# Width and centre line of a fin with correlated edges

Dear colleague,

Your edge traces contain two separate quantities: how much the fin changes its width, and how much it wanders sideways. The five problems below separate them and end with your directly printed EUV silicon fin.

Let the fin run along $x$, with its edges at

$$y_L(x)=-\frac{w_0}{2}+u_L(x),\qquad y_R(x)=\frac{w_0}{2}+u_R(x).$$

Both displacements count as positive towards $+y$, have zero mean, and have standard deviations $\sigma_L$ and $\sigma_R$. Angle brackets denote the ensemble average. The cross-correlation at equal $x$ is

$$\rho=\frac{\langle u_Lu_R\rangle}{\sigma_L\sigma_R},\qquad -1\le\rho\le 1 .$$

## Problem 1. From two edges to width and centre line

Find the variances of the local width $w=y_R-y_L$ and of the centre line $c=(y_L+y_R)/2$, and their covariance. Then set $\sigma_L=\sigma_R=\sigma_e$.

**Solution.** Inserting the edge positions gives

$$w-w_0=u_R-u_L,\qquad c=\frac{u_L+u_R}{2}.$$

Squaring and averaging, with $\langle u_Lu_R\rangle=\rho\sigma_L\sigma_R$, gives

$$\sigma_w^2=\sigma_L^2+\sigma_R^2-2\rho\sigma_L\sigma_R,\qquad
\sigma_c^2=\frac{\sigma_L^2+\sigma_R^2+2\rho\sigma_L\sigma_R}{4}.$$

In the covariance the cross terms cancel:

$$\langle (w-w_0)\,c\rangle=\frac{\langle (u_R-u_L)(u_R+u_L)\rangle}{2}=\frac{\sigma_R^2-\sigma_L^2}{2}.$$

For equal roughness these become

$$\boxed{\;\sigma_w^2=2\sigma_e^2(1-\rho),\qquad \sigma_c^2=\frac{\sigma_e^2(1+\rho)}{2}\;}$$

and the covariance vanishes. Width and centre line are then uncorrelated for every $\rho$, even though the edges themselves may be correlated.

The sign convention matters when you take $\rho$ from edge-detection software. If each displacement is counted as positive *outwards* from the fin, $u_L$ changes sign and the reported correlation is $\rho_{\text{out}}=-\rho$. The width variance then reads $2\sigma_e^2(1+\rho_{\text{out}})$.

## Problem 2. A fin you can draw

Test the result on two sinusoidal edges of wavenumber $k$ with a phase shift $\varphi$:

$$u_L=\sqrt2\,\sigma_e\cos kx,\qquad u_R=\sqrt2\,\sigma_e\cos(kx+\varphi).$$

Here averages are taken over one period in $x$.

**Solution.** Each edge has mean square $\sigma_e^2$, since the mean of $\cos^2$ is $1/2$. The mean product is $\sigma_e^2\cos\varphi$, so $\rho=\cos\varphi$. The sum and difference formulas for cosines give

$$w-w_0=-2\sqrt2\,\sigma_e\sin\frac{\varphi}{2}\,\sin\!\left(kx+\frac{\varphi}{2}\right),$$

$$c=\sqrt2\,\sigma_e\cos\frac{\varphi}{2}\,\cos\!\left(kx+\frac{\varphi}{2}\right).$$

Their mean squares are

$$\sigma_w^2=4\sigma_e^2\sin^2\frac{\varphi}{2}=2\sigma_e^2(1-\cos\varphi),\qquad
\sigma_c^2=\sigma_e^2\cos^2\frac{\varphi}{2}=\frac{\sigma_e^2(1+\cos\varphi)}{2},$$

in agreement with Problem 1. At $\varphi=0$ the fin snakes at constant width. At $\varphi=\pi$ it swells and narrows about a straight centre line. At $\varphi=\pi/2$ the correlation is zero and both motions are present.

The curves of $\sigma_w$ and $2\sigma_c$ cross at $\varphi=\pi/2$, where the edges are uncorrelated. Both are plotted in units of $\sigma_e$ against the phase shift between the two sinusoidal edges. As the phase shift grows from 0 to $\pi$, the width variation rises from zero while the centre-line motion falls to zero.

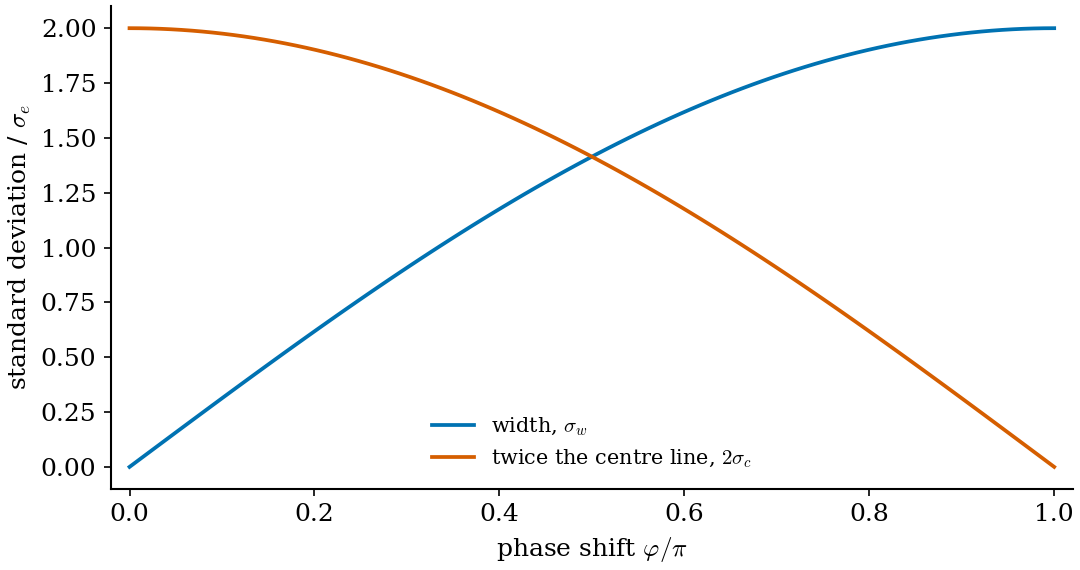

## Problem 3. Reading the correlation backwards

You measure $\sigma_w$ and $\sigma_c$ on edges of equal roughness. Recover $\sigma_e$ and $\rho$. What happens if edge detection adds independent noise of variance $n^2$ to each edge? Apply the noise-free formulas to the made-up readings $\sigma_w=$ 0.8 nm and $\sigma_c=$ 0.3 nm.

**Solution.** The boxed formulas give $4\sigma_c^2=2\sigma_e^2(1+\rho)$. Adding $\sigma_w^2$ removes $\rho$, and subtracting it isolates $\rho$:

$$\sigma_e^2=\sigma_c^2+\frac{\sigma_w^2}{4},\qquad
\rho=\frac{4\sigma_c^2-\sigma_w^2}{4\sigma_c^2+\sigma_w^2}.$$

The second formula yields a simple criterion: the edges are uncorrelated if and only if $\sigma_w=2\sigma_c$.

Let the noise be independent of the true displacements and between the edges. It adds $2n^2$ to $\sigma_w^2$ and $n^2/2$ to $\sigma_c^2$. In the numerator of $\rho$ these additions cancel, while the denominator grows by $4n^2$. The apparent correlation is therefore

$$\rho_{\text{app}}=\rho\,\frac{\sigma_e^2}{\sigma_e^2+n^2}.$$

Such noise pulls a non-zero correlation towards zero, but it leaves $\rho=0$ at zero.

The readings give $\sigma_e=$ 0.500 nm and $\rho=$ −0.280. The negative sign means that the mean product of the two displacements is negative, so the width carries more of the roughness than it would for uncorrelated edges.

## Problem 4. What a gate of finite length sees

A gate covers the length $L$ of the fin. Find the variances of the width and the centre line averaged over $L$. Take stationary edges of equal roughness whose auto- and cross-correlations share one exponential decay with correlation length $\xi$:

$$\langle u_i(x)u_i(x')\rangle=\sigma_e^2e^{-|x-x'|/\xi},\qquad
\langle u_L(x)u_R(x')\rangle=\rho\,\sigma_e^2e^{-|x-x'|/\xi},$$

with $i=L,R$.

**Solution.** Multiply out the width displacements at two positions. The two autocorrelations enter with a plus sign and the two cross-correlations with a minus sign:

$$\langle (w(x)-w_0)(w(x')-w_0)\rangle=2\sigma_e^2(1-\rho)\,e^{-|x-x'|/\xi}=\sigma_w^2e^{-|x-x'|/\xi}.$$

The same step for the centre line gives $\sigma_c^2e^{-|x-x'|/\xi}$. Averaging over the gate therefore multiplies both variances by the same factor,

$$G=\frac{1}{L^2}\int_0^L\!\!\int_0^L e^{-|x-x'|/\xi}\,dx\,dx'
=\frac{2}{L^2}\int_0^L (L-\tau)\,e^{-\tau/\xi}\,d\tau .$$

The second form collects all pairs of points at separation $\tau$. With $a=L/\xi$, integration by parts gives

$$G(a)=\frac{2\left(a-1+e^{-a}\right)}{a^2}.$$

Hence

$$\sigma_{\bar w}^2=2\sigma_e^2(1-\rho)\,G,\qquad \sigma_{\bar c}^2=\frac{\sigma_e^2(1+\rho)}{2}\,G .$$

For $a\to0$ the factor tends to 1 and the local result returns. For $a\to\infty$ it approaches $2/a$, so the variance falls inversely with gate length. Since the integrand is below 1 whenever $x\neq x'$, $G<1$ for every $L>0$. The common factor cancels in the ratio, so the criterion $\sigma_{\bar w}=2\sigma_{\bar c}$ for uncorrelated edges also holds after averaging.

## Problem 5. The directly printed EUV silicon fin

Your fin has a mean width $w_0=$ 6 nm, and its gate covers $L=$ 16 nm. Its edges are uncorrelated: $\rho=0$. Take an assumed edge roughness $\sigma_e=$ 0.5 nm on both sides and an assumed correlation length $\xi=$ 20 nm, with the exponential correlations of Problem 4. Let the edge displacements be jointly Gaussian. Find the width and centre-line spreads, and the probability that the width lies below $w_{\min}=$ 5 nm, both at one position and averaged over the gate.

**Solution.** With $\rho=0$ the local result becomes

$$\sigma_w=\sqrt2\,\sigma_e,\qquad \sigma_c=\frac{\sigma_e}{\sqrt2}.$$

The two independent edge variances add in the width. In the centre line the same sum is divided by four.

The ratio $L/\xi$ is 0.800, which gives $G=$ 0.779. Averaged spreads follow from the local ones on multiplication by $\sqrt G$.

Width and gate-averaged width are linear in jointly Gaussian displacements and are therefore Gaussian themselves. For a width of standard deviation $s$, integrating the density up to $w_{\min}$ gives

$$P(w<w_{\min})=\frac12\,\mathrm{erfc}\!\left(\frac{w_0-w_{\min}}{\sqrt2\,s}\right),$$

with $s=\sigma_w$ at one position and $s=\sigma_{\bar w}$ for the gate average.

| Quantity | At one position | Averaged over the gate |
|---|---|---|
| Width standard deviation (nm) | 0.707 | 0.624 |
| Centre-line standard deviation (nm) | 0.354 | 0.312 |
| Probability of a width below the limit | 0.0786 | 0.0546 |

These numbers belong to the model with the assumed roughness and correlation length. No electronic or elastic property of silicon enters them, because the calculation is purely geometric.

For your own traces, compute $\sigma_w$ and $\sigma_c$ from the same positions and compare $\sigma_w$ with $2\sigma_c$. For edges of equal roughness, equality confirms $\rho=0$, and independent detection noise of equal variance on both edges does not disturb the test. If $\sigma_w$ is the smaller, the edges move together and $\rho>0$. If it is the larger, they move in opposition and $\rho<0$.